# Size and shape transition of strained epitaxial silicide islands

A coherent island of fixed height $h$ has the lateral sides $s$ and $t$. In the Tersoff–Tromp model its shape-dependent energy per volume is

$$F(s,t)=2G\left(\frac1s+\frac1t\right)-2ch\left[\frac1s\ln\frac{s}{qh}+\frac1t\ln\frac{t}{qh}\right].\tag{1}$$

Here $G$ is a surface energy of the facets, $c$ an elastic energy density, and $q$ a number set by the facet angle. The result has two parts:

- $F$ is lowest for $s=t=a_0=e\,q\,h\,\exp[G/(ch)]$.
- At fixed volume the square is stable up to the side $e\,a_0$ and elongates above it.

The notes below derive (1) from its premises, then both lengths, and then the shape beyond the transition.

## Note 1. What is held fixed

The island is a truncated pyramid with a rectangular base. All four facets make the angle $\theta$ with the substrate, so each facet has the projected width $w=h\cot\theta$. The sides $s$ and $t$ are measured at half height. The base then has the area $(s+w)(t+w)$ and the top $(s-w)(t-w)$.

The premises are:

1. The height $h$ and the angle $\theta$ are constant, and $w\ll s,t$.
2. The slope is small, so the island acts on a flat substrate surface through tangential forces.
3. The substrate is an isotropic elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$.
4. The unrelaxed island carries the isotropic in-plane stress $\sigma_b\delta_{ij}$, contains no dislocations, and does not interact with other islands.
5. A rule for the ends of the edges, stated in Note 5, is adopted.

The volume of the truncated pyramid is $h(st+w^2/3)$, which is $V=hst$ to leading order in $w/s$ and $w/t$. The unrelaxed strain energy and the bulk formation energy are proportional to $V$. They add constants to the energy per volume and do not influence $s$ or $t$.

## Note 2. Where $G$ comes from

Let $\gamma_t$, $\gamma_e$, $\gamma_s$ and $\gamma_i$ be the energies per area of the island top, its facets, the bare substrate and the interface. The facets have the total projected area $2w(s+t)$, hence the true area $2w(s+t)/\cos\theta=2h(s+t)/\sin\theta$. The island replaces bare substrate by interface over its base. The surface energy is therefore

$$E_s=\gamma_t(s-w)(t-w)+(\gamma_i-\gamma_s)(s+w)(t+w)+\frac{2h(s+t)\gamma_e}{\sin\theta}.$$

Multiplying out and collecting terms gives

$$E_s=(\gamma_t+\gamma_i-\gamma_s)(st+w^2)+2h(s+t)G,$$

$$G=\frac{\gamma_e}{\sin\theta}-\frac{\cot\theta}{2}\,(\gamma_t+\gamma_s-\gamma_i).$$

After division by $V=hst$, the term with $st$ becomes the constant $(\gamma_t+\gamma_i-\gamma_s)/h$. This constant does not influence the lateral size at fixed height; $\gamma_t$, $\gamma_s$ and $\gamma_i$ enter the shape-dependent energy through $G$. The term with $w^2$ is of second order in the small ratios and is dropped. What remains is $2G(1/s+1/t)$, the first part of (1).

## Note 3. Why relaxation lowers the energy by half the work

Let $h(\mathbf r)$ be the height profile, which vanishes outside the island, and $u_i$ the tangential displacement of the substrate surface. To first order in $u_i$, the strained island changes its energy by $\sigma_b\int h\,\partial_iu_i\,d^2r$. Its own quadratic term, proportional to the thin layer's height, is dropped as part of the thin-island model. Integration by parts gives

$$\sigma_b\int h\,\partial_iu_i\,d^2r=-\int f_iu_i\,d^2r,\qquad f_i=\sigma_b\,\partial_ih .$$

So $f_i$ is the force per area on the substrate. It is nonzero under the sloping facets and zero under the flat top.

The substrate stores the quadratic energy $\frac12\int f_i^{\rm s}u_i\,d^2r$, where $f_i^{\rm s}$ is the surface force that produces $u_i$. Minimising the sum gives $f_i^{\rm s}=f_i$. The minimum is

$$E_r=-\frac12\int\!\!\int f_i(\mathbf r)\,G_{ij}(\mathbf r-\mathbf r')\,f_j(\mathbf r')\,d^2r\,d^2r'.$$

For tangential forces on an isotropic half-space, Cerruti's solution supplies, with $R=|\mathbf r-\mathbf r'|$ and $R_i=r_i-r_i'$,

$$G_{ij}=\frac{1}{2\pi\mu}\left[\frac{(1-\nu)\,\delta_{ij}}{R}+\frac{\nu R_iR_j}{R^3}\right].$$

## Note 4. Why the second term of the Green function drops out

Differentiation of $R$ in the plane gives

$$\frac{R_iR_j}{R^3}=\frac{\delta_{ij}}{R}-\partial_i\partial_jR,\qquad \partial_j\partial_jR=\frac1R .$$

The forces are a gradient, $f_j=\sigma_b\partial_jh$. Derivatives commute with a convolution, written $*$, so

$$\partial_i\partial_j(R*\partial_jh)=\partial_i\,\partial_j\partial_j(R*h)=\partial_i\left(\frac1R*h\right)=\frac1R*\partial_ih .$$

The two parts of $R_iR_j/R^3$ thus cancel when they act on these forces. The $1-\nu$ term survives:

$$E_r=-\frac c2\int\!\!\int\frac{\nabla h(\mathbf r)\cdot\nabla' h(\mathbf r')}{R}\,d^2r\,d^2r',\qquad c=\frac{\sigma_b^2(1-\nu)}{2\pi\mu}.\tag{2}$$

The scalar product removes the coupling between facets that meet at a right angle. The relaxation energy is a sum over the two pairs of opposite facets. Since $c$ contains $\sigma_b^2$, tensile and compressive islands relax by the same amount.

## Note 5. The logarithm, the factor $e^{-3/2}$, and the rule for the ends

Take the two opposite facets of length $t$, whose centre lines are a distance $s$ apart. Along each, $|\nabla h|=h/w$, with opposite directions on the two sides. In (2) there are two self terms with a plus sign and two cross terms with a minus sign.

First let the facets be infinitely long. Two lines at the separation $\xi$, compared with two lines at the separation $s$, give per unit length

$$\int_{-\infty}^{\infty}\left[\frac1{\sqrt{\xi^2+v^2}}-\frac1{\sqrt{s^2+v^2}}\right]dv=2\ln\frac s\xi .$$

Within one facet, $\xi$ is the distance between two points chosen uniformly on a segment of length $w$. Its probability density is $2(w-\xi)/w^2$, so with $\xi=wp$

$$\langle\ln\xi\rangle=\ln w+\int_0^12(1-p)\ln p\,dp=\ln w-\frac32 .$$

For the cross terms the separation varies symmetrically about $s$, and its mean logarithm is $\ln s$ up to order $w^2/s^2$. The double integral in (2) is therefore $4h^2[\ln(s/w)+3/2]$ per unit length, and the energy per unit length is

$$-2ch^2\left[\ln\frac sw+\frac32\right]=-2ch^2\ln\frac{s}{qh},\qquad q=e^{-3/2}\cot\theta .$$

**End rule.** The model assigns this energy per length to both pairs of facets at every aspect ratio. This is premise 5. It gives

$$E_r=-2ch^2\left[t\ln\frac s{qh}+s\ln\frac t{qh}\right].$$

The length of a facet pair multiplies the logarithm of its separation. Division by $V=hst$ cancels the length, so $\ln s$ ends up over $s$ and $\ln t$ over $t$. Together with Note 2 this is (1).

## Note 6. In what sense $a_0$ is optimal

Suppose that a fixed total volume of silicide is shared among islands, whose number is free. If island $n$ has the volume $V_n$, the shape-dependent energy is $\sum_nV_nF(s_n,t_n)$. It is at least the total volume times the minimum of $F$. Hence $F$ is to be minimised over $s$ and $t$ independently.

The function separates as $F=g(s)+g(t)$. The definition of $a_0$ means $G/(ch)=\ln[a_0/(qh)]-1$, and inserting this gives

$$g(s)=-\frac{2ch}{s}\left[1+\ln\frac s{a_0}\right],\qquad g'(s)=\frac{2ch}{s^2}\ln\frac s{a_0}.$$

The derivative is negative for $s<a_0$ and positive for $s>a_0$. So $g$ has one minimum, at $s=a_0$, and the same holds for $t$:

$$s=t=a_0=e\,q\,h\,e^{G/(ch)},\qquad F_{\min}=-\frac{4ch}{a_0}.$$

The leading $e$ arises from differentiating the logarithm. The exponential arises because a surface term without a logarithm has to be balanced by an elastic term with one.

## Note 7. Why the shape changes at $e\,a_0$ and not at $a_0$

An island that has grown past $a_0$ with no exchange of material cannot return to the optimal size. Its volume, and at fixed height its area $st=a^2$, is given. The shape alone is free. Put

$$s=a\,e^{-\eta},\qquad t=a\,e^{\eta},\qquad \lambda=\ln\frac a{a_0}.$$

The aspect ratio is $t/s=e^{2\eta}$, and $\eta=0$ is the square. The form of $g$ in Note 6 gives

$$F=-\frac{2ch}{a}\left[e^{\eta}(1+\lambda-\eta)+e^{-\eta}(1+\lambda+\eta)\right]
=\frac{4ch}{a}\left[\eta\sinh\eta-(1+\lambda)\cosh\eta\right].$$

Its derivative is

$$\frac{\partial F}{\partial\eta}=\frac{4ch}{a}\left[\eta\cosh\eta-\lambda\sinh\eta\right].\tag{3}$$

At the square the derivative vanishes by symmetry, and the curvature is

$$\left.\frac{\partial^2F}{\partial\eta^2}\right|_{\eta=0}=\frac{4ch}{a}(1-\lambda).$$

It changes sign at $\lambda=1$, that is, at $a=e\,a_0$.

The sign of the curvature settles local stability. Global stability follows from (3). For $\eta>0$ the sign of $\partial F/\partial\eta$ is that of $\eta\coth\eta-\lambda$. The function $\eta\coth\eta$ tends to 1 at $\eta\to0$, and its derivative $(\sinh2\eta-2\eta)/(2\sinh^2\eta)$ is positive. If $\lambda\le1$, then $F$ rises for all $\eta>0$, and the square is the sole minimum. If $\lambda>1$, then $F$ first falls and then rises, and there is one minimum at positive $\eta$ with a mirror image at negative $\eta$.

## Note 8. The elongated island narrows while it grows

Above the transition the equilibrium shape obeys

$$\eta\coth\eta=\ln\frac a{a_0}.\tag{4}$$

The solution starts from $\eta=0$ at $a=e\,a_0$, so the aspect ratio grows continuously from 1. The short side follows from $s=a_0e^{\lambda-\eta}$ and $\coth\eta-1=2/(e^{2\eta}-1)$:

$$s=a_0\exp\left[\frac{2\eta}{e^{2\eta}-1}\right].\tag{5}$$

The exponent decreases from 1 at $\eta\to0$ to 0 at $\eta\to\infty$. The width thus falls from $e\,a_0$ towards $a_0$, while the area grows. The limit is a wire whose width equals the side of the optimal square, because both minimise the same function $g$.

## Note 9. How much depends on the end rule

Equation (2) can also be evaluated with facets of finite length. Two parallel lines of length $t$ at the separation $\xi$ give

$$P(\xi)=\int_0^t\!\!\int_0^t\frac{dy\,dy'}{\sqrt{\xi^2+(y-y')^2}}=2\left[t\,\mathrm{arsinh}\frac t\xi-\sqrt{\xi^2+t^2}+\xi\right].$$

For $w\ll t$ its average over one facet is $2t[\ln(2t/w)+1/2]$. The pair contributes $-ch^2$ times this average less $P(s)$. Adding the other pair, with $D=\sqrt{s^2+t^2}$, gives $E_r=-2ch^2B$ and

$$B=t\ln\frac{2st}{w(t+D)}+s\ln\frac{2st}{w(s+D)}+2D-\frac{s+t}2 .$$

With $s$, $t$ and $\eta$ as in Note 7, the energy per volume is $F=(2ch/a)\,[\,2G\cosh\eta/(ch)-b(\eta)]$, where $b=B/a$. Put $d=\sqrt{2\cosh2\eta}$. Then

$$b=2\ln\frac{2a}w\cosh\eta-e^{\eta}\ln(e^{\eta}+d)-e^{-\eta}\ln(e^{-\eta}+d)+2d-\cosh\eta .$$

At $\eta=0$ one has $d=\sqrt2$, $d'=0$ and $d''=2\sqrt2$. The second derivative of $e^{\eta}\ln(e^{\eta}+d)$ there is $\ln(1+\sqrt2)+3\sqrt2-2$, and its mirror term has the same value. Hence

$$b''(0)=2\ln\frac{2a}w-2\ln(1+\sqrt2)-2\sqrt2+3 .$$

The square loses stability where $b''(0)=2G/(ch)$:

$$a_c=\frac w2(1+\sqrt2)\exp\left[\frac G{ch}+\sqrt2-\frac32\right].$$

Among squares, $F$ is lowest where $b(0)-2G/(ch)=2$, with $b(0)=2\ln(2a/w)-2\ln(1+\sqrt2)+2\sqrt2-1$:

$$a_{\rm sq}=\frac w2(1+\sqrt2)\exp\left[\frac G{ch}+\frac32-\sqrt2\right].$$

The ratio $a_c/a_{\rm sq}=e^{2\sqrt2-3}$ is 0.842, which is below 1. With finite ends, the best square is already unstable to elongation. The exponential factor $e^{G/(ch)}$ survives the change. The stable optimal square and the interval from $a_0$ to $e\,a_0$ rest on the end rule and belong to the energy (1).

## Note 10. A model ErSi₂ island on Si(001)

The misfit of ErSi₂ on Si(001) is replaced by one isotropic value, as premise 4 requires. The substrate constants come from the compiled elastic constants of Si (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The Voigt average turns them into isotropic constants:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad K=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3K-2\mu}{6K+2\mu}.$$

This gives $\mu$ = 68.0 GPa and $\nu$ = 0.218.

The island has the given height $h$ = 2 nm. Its other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| misfit strain, magnitude | 2 % |
| biaxial modulus of the island | 200 GPa |
| facet angle $\theta$ | 20° |
| facet energy $G$ | 0.15 J/m² |

The stress $\sigma_b$ is the biaxial modulus times the misfit strain, and its magnitude is 4 GPa. The steps of the calculation are:

- $c=\sigma_b^2(1-\nu)/(2\pi\mu)$ = 2.93 × 10⁷ J/m³, so $ch$ = 0.0586 J/m² and $G/(ch)$ = 2.56.
- $q=e^{-3/2}\cot\theta$ = 0.613.
- The optimal side is $a_0$ = 43.2 nm.
- The square becomes unstable above $e\,a_0$ = 117 nm.

The projected facet width is $w$ = 5.49 nm, less than one fifth of $a_0$.

Now let an island have grown to an area with $a=\sqrt{st}$ = 150 nm, which lies above the transition. Equation (4) gives $\eta$ = 0.879. The island then measures 62.3 nm by 361 nm, with the aspect ratio 5.80. Its width is smaller than the side $e\,a_0$ at which the elongation began, in accordance with (5).

The short side turns downward at $a=e\,a_0$, where the long side splits off and rises steeply. Plotted are the equilibrium sides from (4) against $a=\sqrt{st}$, with $h$ = 2 nm, $G$ = 0.15 J/m² and the other parameters of the island held fixed. Below the transition both sides follow the line of the square, which is unstable above it, and beyond the transition the width falls towards $a_0$.

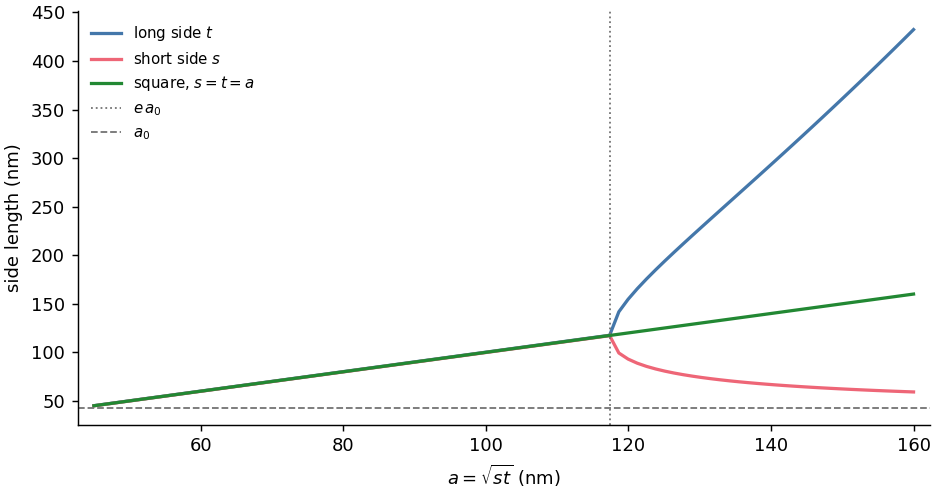

The lengths depend strongly on the stress. Since $c\propto\sigma_b^2$, differentiation of $\ln a_0$ at fixed $G$, $h$ and $q$ gives

$$\frac{d\ln a_0}{d\ln\sigma_b}=-\frac{2G}{ch},$$

which is −5.12 here. These lengths are results of the model with its assumed parameters and its end rule.